\section*{Density of multiple-diffraction events in an azimuthal scan}

\subsection*{Problem}

A model of a germanium crystal has the diamond structure with an assumed cubic lattice parameter $a=5.65$~\AA; all numerical results below belong to this model. The lattice is face-centred cubic. Its basis consists of two identical spherical atoms at rest at $(0,0,0)$ and $(\frac14,\frac14,\frac14)$, with a nonzero scattering factor $f$ that depends on the length of the scattering vector. A plane X-ray wave of photon energy $E=10$~keV satisfies the Bragg condition for the reflection $\mathbf H=600$. The crystal is turned through $360^\circ$ about $\mathbf H$, which preserves that condition.

Reciprocal vectors carry no factor $2\pi$: the node $hkl$ lies at $\mathbf G=(h,k,l)/a$, and wave vectors have the length $K=1/\lambda$, taken to be the same inside and outside the crystal. A \emph{crossing}, or three-beam point, is a node $\mathbf G$, other than the origin $O$ and $\mathbf H$, together with an azimuth $\psi$ at which that node lies on the Ewald sphere. Crossings of different nodes at the same azimuth are counted separately. A crossing is \emph{active} if the product of structure factors $F_{\mathbf G}F_{\mathbf H-\mathbf G}$ for the detour $O\to\mathbf G\to\mathbf H$ is not zero. A multiple-diffraction peak is modelled as an interval of azimuth centred on its crossing, with an assumed full width $w=0.1^\circ$.

\begin{enumerate}
\item[(a)] Find the wavelength, the Bragg angle $\theta$, and the azimuths at which a given node lies on the Ewald sphere.
\item[(b)] Derive the volume swept by the surface of the sphere in one turn. Replacing the nodes by their mean density, find the number of crossings per turn and per degree.
\item[(c)] Estimate the probability that a randomly chosen azimuth is contaminated, if every crossing gives a peak and the crossings are independent.
\item[(d)] Check the result of (b) by counting the nodes.
\item[(e)] Find the active crossings and the number of distinct azimuths at which they occur.
\item[(f)] Find the probability of contamination when the peaks are those of the active crossings, and an azimuth as far as possible from these peaks.
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Geometry of a crossing.}
The wavelength and the length of the scattering vector are
\begin{equation}
\lambda=\frac{2\pi\hbar c}{E}=1.240\ \text{\AA},\qquad
H=\frac{6}{a}=1.062\ \text{\AA}^{-1}.
\end{equation}
Bragg's law gives
\begin{equation}
\sin\theta=\frac{\lambda H}{2}=0.6583,\qquad
\theta=41.17^\circ,\qquad \cos\theta=0.7527.
\end{equation}

Work in the frame of the crystal, where the nodes are fixed and the sphere moves. The sphere passes through $O$ and $\mathbf H$ throughout the scan. Its centre therefore lies in the plane that bisects the segment from $O$ to $\mathbf H$ at right angles, at the distance
\begin{equation}
R=\sqrt{K^2-\frac{H^2}{4}}=\frac{\cos\theta}{\lambda}=0.6071\ \text{\AA}^{-1}
\label{eq:R}
\end{equation}
from the axis. One turn carries the centre once round a circle of radius $R$. Let $\psi$ be the azimuth of the centre, measured from $[010]$ towards $[001]$.

Give a node the cylindrical coordinates $(\rho,\varphi,z)$ about the axis $\mathbf H$, with $z$ measured from the bisecting plane and $\varphi$ measured like $\psi$. The node lies on the sphere when its distance from the centre is $K$:
\begin{equation}
z^2+\rho^2+R^2-2\rho R\cos(\psi-\varphi)=K^2 .
\label{eq:sphere}
\end{equation}
On the axis, $\rho=0$, this requires $z=\pm H/2$, which gives $O$ and $\mathbf H$ themselves. For $\rho>0$, using \eqref{eq:R},
\begin{equation}
\psi=\varphi\pm\arccos\frac{\rho^2+z^2-H^2/4}{2R\rho}.
\label{eq:psi}
\end{equation}
A node for which the fraction lies strictly between $-1$ and $1$ has two crossings per turn: it enters the sphere at one azimuth and leaves it at the other.

\paragraph{(b) Swept volume and mean number of crossings.}
A plane at height $z$, with $|z|<K$, cuts the sphere in a circle of radius $r(z)=\sqrt{K^2-z^2}$. As $\psi$ runs through a full turn, the cosine in \eqref{eq:sphere} takes every value from $-1$ to $1$. A solution thus exists when $(\rho-R)^2\le r^2\le(\rho+R)^2$. These are the triangle inequalities for the three lengths $\rho$, $R$ and $r$, and they can be written as
\begin{equation}
|R-r|\le\rho\le R+r .
\label{eq:annulus}
\end{equation}
The swept region cuts the plane in an annulus of area
\begin{equation}
A(z)=\pi(R+r)^2-\pi(R-r)^2=4\pi R\,r(z).
\label{eq:area}
\end{equation}
This holds both for $r<R$, where the points in the hole of the annulus stay outside the sphere, and for $r>R$, where they stay inside it. The integral of $r(z)$ is the area of a half disc of radius $K$, so the swept volume is
\begin{equation}
\Omega=4\pi R\int_{-K}^{K}\sqrt{K^2-z^2}\,dz=2\pi^2RK^2=\frac{2\pi^2\cos\theta}{\lambda^3}.
\label{eq:volume}
\end{equation}

Each node occupies the reciprocal volume $1/V_p$, where $V_p$ is the volume of the primitive cell. At the mean density, $\Omega$ contains $V_p\Omega$ nodes. Every interior point of the swept region is crossed twice, and the boundary has no volume. The mean number of crossings per turn is therefore
\begin{equation}
\boxed{\bar N=2V_p\Omega=\frac{4\pi^2V_p\cos\theta}{\lambda^3}}
\label{eq:N}
\end{equation}

The distribution over azimuth follows from the motion of the sphere. When $\psi$ grows by $d\psi$, the sphere is displaced by $R\,d\psi$. Its leading half sweeps the volume $\pi K^2R\,d\psi$, which is cross-section times displacement, and its trailing half sweeps the same volume. Hence
\begin{equation}
\frac{d\bar N}{d\psi}=2\pi K^2RV_p=\frac{2\pi V_p\cos\theta}{\lambda^3}
\label{eq:density}
\end{equation}
per radian. This density is independent of $\psi$, and its integral over $2\pi$ reproduces \eqref{eq:N}.

The face-centred cubic cell contains four lattice points, so
\begin{equation}
V_p=\frac{a^3}{4}=45.09\ \text{\AA}^3,\qquad
\Omega=\frac{2\pi^2\times 0.7527}{1.906\ \text{\AA}^3}=7.796\ \text{\AA}^{-3},
\end{equation}
\begin{equation}
\bar N=2\times 45.09\ \text{\AA}^3\times 7.796\ \text{\AA}^{-3}=703.
\end{equation}
This is $1.95$ crossings per degree, or one crossing every $0.512^\circ$ on average.

\paragraph{(c) Probability for independent crossings.}
An azimuth is contaminated if a crossing lies within $w/2$ of it on either side. With $w=0.00175$~rad, the mean number of crossings in that window is, by \eqref{eq:density},
\begin{equation}
\mu=\bar N\,\frac{w}{2\pi}=\frac{2\pi V_p\,w\cos\theta}{\lambda^3}=0.195.
\label{eq:mu}
\end{equation}
Independent crossings of constant mean density form a Poisson process, for which the window is empty with probability $e^{-\mu}$. The probability of contamination is then
\begin{equation}
P_{\rm ind}=1-e^{-\mu}=0.177.
\end{equation}
Since $\mu-\mu^2/2\le 1-e^{-\mu}\le\mu$, the simple form $P_{\rm ind}\approx\bar Nw/2\pi$ is too large by at most $\mu^2/2=0.019$.

\paragraph{(d) Count of the nodes.}
The nodes of the face-centred cubic lattice have indices that are all even or all odd. They lie in layers of constant $h$ perpendicular to $\mathbf H$, at the heights $z=(h-3)/a$. Introduce the pure numbers
\begin{equation}
\kappa=aK=4.557,\qquad b=aR=3.430,\qquad s=a\rho=\sqrt{k^2+l^2},
\end{equation}
and $t_h=ar=\sqrt{\kappa^2-(h-3)^2}$. Since $4<\kappa<5$, the sphere reaches the layers $h=-1$ to $7$. By \eqref{eq:annulus}, a node has two crossings when
\begin{equation}
(b-t_h)^2<s^2<(b+t_h)^2 .
\label{eq:limits}
\end{equation}
The layers $h$ and $6-h$ have the same limits and the same net of points $(k,l)$.

In an odd layer $s^2$ takes the values $2$, $10$, $18$, $26$, $34$, $50$, $58$, with $4$, $8$, $4$, $8$, $8$, $12$, $8$ nodes respectively; the next value is $74$. In an even layer the nonzero values are $4$, $8$, $16$, $20$, $32$, $36$, $40$, $52$, with $4$, $4$, $4$, $8$, $4$, $4$, $8$, $8$ nodes; the next value is $64$. Adding the nodes that satisfy \eqref{eq:limits} gives the number $n_h$ per layer. Each net is square with spacing $2$, so the corresponding mean number is one quarter of the area \eqref{eq:area} in these units, namely $\pi bt_h$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h$ & $(b-t_h)^2$ & $(b+t_h)^2$ & $\pi bt_h$ & $n_h$\\
\hline
$3$ & 1.27 & 63.80 & 49.1 & 52\\
$2,\ 4$ & 1.03 & 62.03 & 47.9 & 44\\
$1,\ 5$ & 0.44 & 56.62 & 44.1 & 44\\
$0,\ 6$ & 0 & 47.07 & 37.0 & 36\\
$-1,\ 7$ & 1.56 & 31.51 & 23.5 & 24\\
\hline
\end{tabular}
\end{center}

No node off the axis falls on a limit. The swept region contains $n_3+2(n_2+n_1+n_0+n_{-1})=348$ nodes, and the number of crossings is
\begin{equation}
N=2\times 348=696.
\end{equation}
The mean value \eqref{eq:N} exceeds this count by $1.0$ per cent.

\paragraph{(e) Active crossings and distinct azimuths.}
For a node with index sum $m=h+k+l$, the structure factor of the cubic cell is
\begin{equation}
F_{\mathbf G}=4f_{\mathbf G}\left(1+e^{i\pi m/2}\right).
\end{equation}
For $600$ the sum is $m=6$, so $F_{\mathbf H}=0$ and the direct reflection is forbidden in the model. The vector $\mathbf H-\mathbf G$ is a node with index sum $6-m$, and
\begin{equation}
F_{\mathbf G}F_{\mathbf H-\mathbf G}
=16f_{\mathbf G}f_{\mathbf H-\mathbf G}\left(1+e^{i\pi m/2}\right)\left(1-e^{-i\pi m/2}\right)
=32i\,f_{\mathbf G}f_{\mathbf H-\mathbf G}\sin\frac{\pi m}{2}.
\end{equation}
The product vanishes for even $m$ and is nonzero for odd $m$. The active crossings are thus those of the nodes with odd indices. These nodes make up half of the reciprocal lattice, so their mean number of crossings is $\bar N/2=352$. The count over the odd layers gives
\begin{equation}
N_{\rm act}=2\,(n_3+2n_1+2n_{-1})=376.
\end{equation}

In terms of the indices, \eqref{eq:psi} reads
\begin{equation}
\psi=\varphi\pm\arccos\frac{s^2+h(h-6)}{2bs},\qquad (k,l)=s\,(\cos\varphi,\sin\varphi).
\label{eq:index}
\end{equation}
This is unchanged by $h\to6-h$. The nodes $(h,k,l)$ and $(6-h,k,l)$ therefore cross together, and for $h\ne3$ at least four beams are excited at once, contrary to the independence supposed in (c). All active azimuths are obtained from the layers $h=3$, $1$ and $-1$.

Each net is also invariant under sign changes and the interchange of $k$ and $l$. The pattern of azimuths consequently has a period of $90^\circ$ and mirror points at the multiples of $45^\circ$, so it consists of eight copies of the sector from $0$ to $45^\circ$. An azimuth is folded into that sector by
\begin{equation}
\psi^*=\tfrac14\arccos(\cos4\psi).
\label{eq:fold}
\end{equation}
It suffices to take $k\ge l>0$. For $k>l$ the two signs in \eqref{eq:index} give two entries, and for $k=l$ they fold onto the same value. The table lists $\psi^*$ in degrees, with the upper sign first; a dash marks a node that fails \eqref{eq:limits}.

\begin{center}
\begin{tabular}{cccc}
\hline
$(k,l)$ & $h=3$ & $h=1,\ 5$ & $h=-1,\ 7$\\
\hline
$(1,1)$ & 1.177 & 26.988 & 23.068\\
$(3,1)$ & 15.793, 21.077 & 5.110, 31.760 & 33.156, 19.974\\
$(3,3)$ & 26.988 & 18.472 & 14.195\\
$(5,1)$ & 17.766, 40.386 & 25.582, 41.798 & 30.688, 8.068\\
$(5,3)$ & 7.715, 20.358 & 15.500, 12.572 & --\\
$(5,5)$ & 12.690 & 23.068 & --\\
$(7,1)$ & 40.440, 24.180 & 30.062, 13.802 & --\\
$(7,3)$ & 43.507, 2.890 & -- & --\\
\hline
\end{tabular}
\end{center}

Among the 30 entries, two values occur twice. For $(1,5,5)$ and $(-1,1,1)$ the fraction in \eqref{eq:index} is $9/(2\sqrt2\,b)$ in both cases, and $\varphi$ is the same. For $(3,3,3)$ and $(1,-1,-1)$ the fractions are $+3/(2\sqrt2\,b)$ and $-3/(2\sqrt2\,b)$, while the angles $\varphi$ differ by $180^\circ$, which again gives the same pair of azimuths. The sector thus contains 28 distinct values, and the full turn contains
\begin{equation}
M=8\times 28=224
\end{equation}
distinct peak positions.

\paragraph{(f) Probability of contamination by the active crossings.}
For an azimuth drawn uniformly from the full turn, the probability $P$ is the fraction of the turn covered by the peaks. The length of a union of intervals is at most the sum of their lengths, so
\begin{equation}
P\le\frac{Mw}{360^\circ}=0.0622,
\label{eq:bound}
\end{equation}
with equality if no two peaks overlap. No entry of the table lies within $w/2$ of an edge of the sector. One pair of distinct entries is closer than $w$: the values $40.386^\circ$ and $40.440^\circ$, separated by $\delta=0.054^\circ$. Their overlap $w-\delta$ is subtracted once in each sector, which gives
\begin{equation}
\boxed{P=\frac{(M/8)\,w-(w-\delta)}{45^\circ}=0.0612}
\end{equation}

This is $0.31$ times the estimate $\bar Nw/2\pi=0.195$ of \eqref{eq:mu}. Keeping the counted active crossings in place of $\bar N$ lowers that estimate to $N_{\rm act}w/360^\circ=0.104$. Merging the coincident crossings lowers it to the bound \eqref{eq:bound}, and the overlap removes a further $0.0010$.

The widest gap between neighbouring peak positions runs from $33.16^\circ$ to $40.39^\circ$. The azimuth farthest from the active crossings is its midpoint,
\begin{equation}
\psi_0=36.77^\circ,
\end{equation}
or any of the equivalent azimuths $\pm\psi_0$ plus a multiple of $90^\circ$. At these settings the nearest active crossing is $3.61^\circ$ away.

The probability of contamination is plotted against the peak width $w$ for $E=10$~keV and $a=5.65$~\AA, with $P$ computed as the fraction of the turn covered by the peaks of the active crossings. For narrow peaks the estimate $P_{\rm ind}$ of (c) is too large by the factor $\bar N/M=3.1$. The exact $P$ equals the bound \eqref{eq:bound} up to $w=\delta$, falls below it as more peaks overlap, and reaches $1$ when $w$ equals the widest gap, $7.23^\circ$.

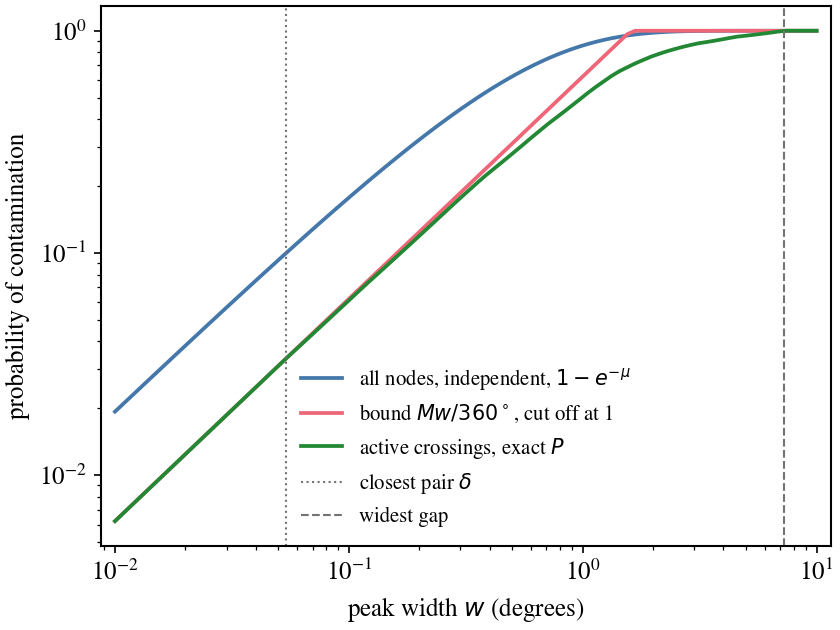

